# Why smearing raises one energy and lowers another

To find the energy of a metal, a program adds up the occupied electron states on a finite mesh of wave vectors. A sharp boundary between full and empty makes that sum jumpy, because whole groups of states switch on or off together. Smearing softens the boundary over an energy width $\sigma$. It is a numerical device here, not a real temperature, and it changes the energy. The figure follows that change from a single state to a whole model metal: one band on a simple cubic lattice, with 1.17 electrons per cell.

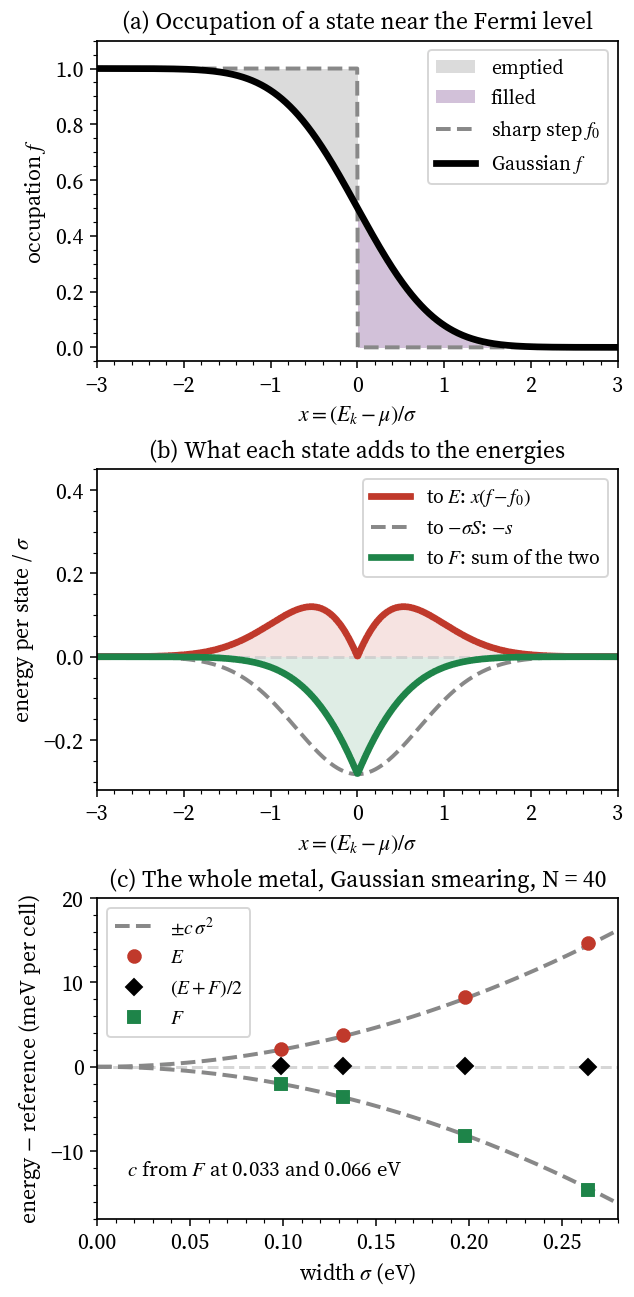

**Step 1: move some electrons.** In panel (a), $E_k$ is the energy of a state and $\mu$ is the Fermi level, so $x$ measures how far the state lies from the Fermi level in units of $\sigma$. The dashed step $f_0$ is the sharp filling, and the black curve $f$ is the smeared one. The grey region shows what has been taken out of states below $\mu$, the purple region what has been put into states above it.

Turn the panel by half a turn about the point where the black curve crosses $x=0$, and the two regions change places. Their areas are therefore equal. If the states are spread evenly in energy near $\mu$, the number of electrons is kept without shifting $\mu$.

**Step 2: count the cost.** Since the number of electrons is unchanged, we may measure every energy from $\mu$. A state then adds $x(f-f_0)$ to the energy $E$, in units of $\sigma$. This is the red curve in panel (b).

It is positive on both sides. Above $\mu$, a positive energy is multiplied by a gain in filling; below $\mu$, a negative energy is multiplied by a loss. At $x=0$ the filling changes most, but moving an electron from there costs nothing. Far away the cost would be high, but hardly anything moves. The two humps lie between these limits.

**Step 3: add the entropy term.** Smearing comes with an entropy-like quantity $s$ for each state, largest where the state is half full. Summed over all states it gives $S$, and the free energy is $F=E-\sigma S$. The dashed curve in panel (b) is the contribution of $-\sigma S$, and the green curve is the sum of red and dashed.

The function $s$ is matched to $f$ in a special way: at fixed $\mu$, the smeared filling is the one that makes each state's contribution to $F$ as low as possible. The sharp filling has $s=0$ and would contribute zero on this scale. The best filling can't do worse than that, so the green curve never rises above the zero line. Its pointed tip is inherited from the notch in the red curve; the dashed curve is smooth there.

**Step 4: compare the areas.** The red humps are low and broad, the green well is deep and narrow. Yet their shaded areas are equal, and there is a reason.

Widen $\sigma$ by a small amount $d\sigma$. The filling adjusts, but because it sits at a minimum of $F$, this adjustment has no first-order effect. Only the explicit $\sigma$ in $-\sigma S$ counts, so $F$ falls by $S\,d\sigma$. Now $S$ itself grows in proportion to $\sigma$, since a wider window takes in more states. Adding up the small falls from zero width gives the area of a triangle, $\tfrac12\sigma S$. So $F$ has dropped by $\tfrac12\sigma S$, and $E=F+\sigma S$ has risen by the same amount.

**Step 5: go to the whole metal.** Let $D$ be the number of states per eV and per cell at the Fermi level, both spins included. A strip of width $dx$ in panel (b) holds $D\sigma\,dx$ states, and each contributes $\sigma$ times the height of the curve. One factor of $\sigma$ counts the states, the other sets their energy. The area under the dashed curve has size $\tfrac12$, so red and green have $\tfrac14$ each:

$$E \approx E_0+\tfrac14D\sigma^2,\qquad F \approx E_0-\tfrac14D\sigma^2,$$

where $E_0$ is the energy at zero width.

These are the two branches in panel (c). Their coefficient $c$ was taken from $F$ alone, at two widths smaller than any plotted here. The red circles had no part in it, yet they follow the mirror-image branch.

The panel also lets you measure $D$. At $\sigma\approx0.20$ eV, read the vertical gap between the red circle and the green square. The gap is $\tfrac12D\sigma^2$, which gives $D\approx0.8$ states per eV per cell.

With $D$ known, we can return to panel (a). The purple area is about 0.28, so the number of electrons moved is $0.28\times0.8\times0.20\approx0.045$ per cell. Each climbs on average by $0.25/0.28\approx0.9$ widths, or about 0.18 eV. The product of these two numbers is the height of the red circle.

**Step 6: take the average.** In $(E+F)/2$ the two $\sigma^2$ terms cancel. The black diamonds show what remains as the width grows. The zero line itself is uncertain by about 1 meV, so finer differences from it carry no meaning. Within that limit, the average recovers this metal's unsmeared energy at every width plotted.

Averaging removes the error of the width, not that of the mesh. Panel (c) uses a dense mesh, with $N=40$ points along each direction, so the states near $\mu$ are spread smoothly in energy. With only 4 points along each direction, the same average at $\sigma\approx0.13$ eV is off by 10 meV.

Timing: a run of the calculation behind this took 0.2 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
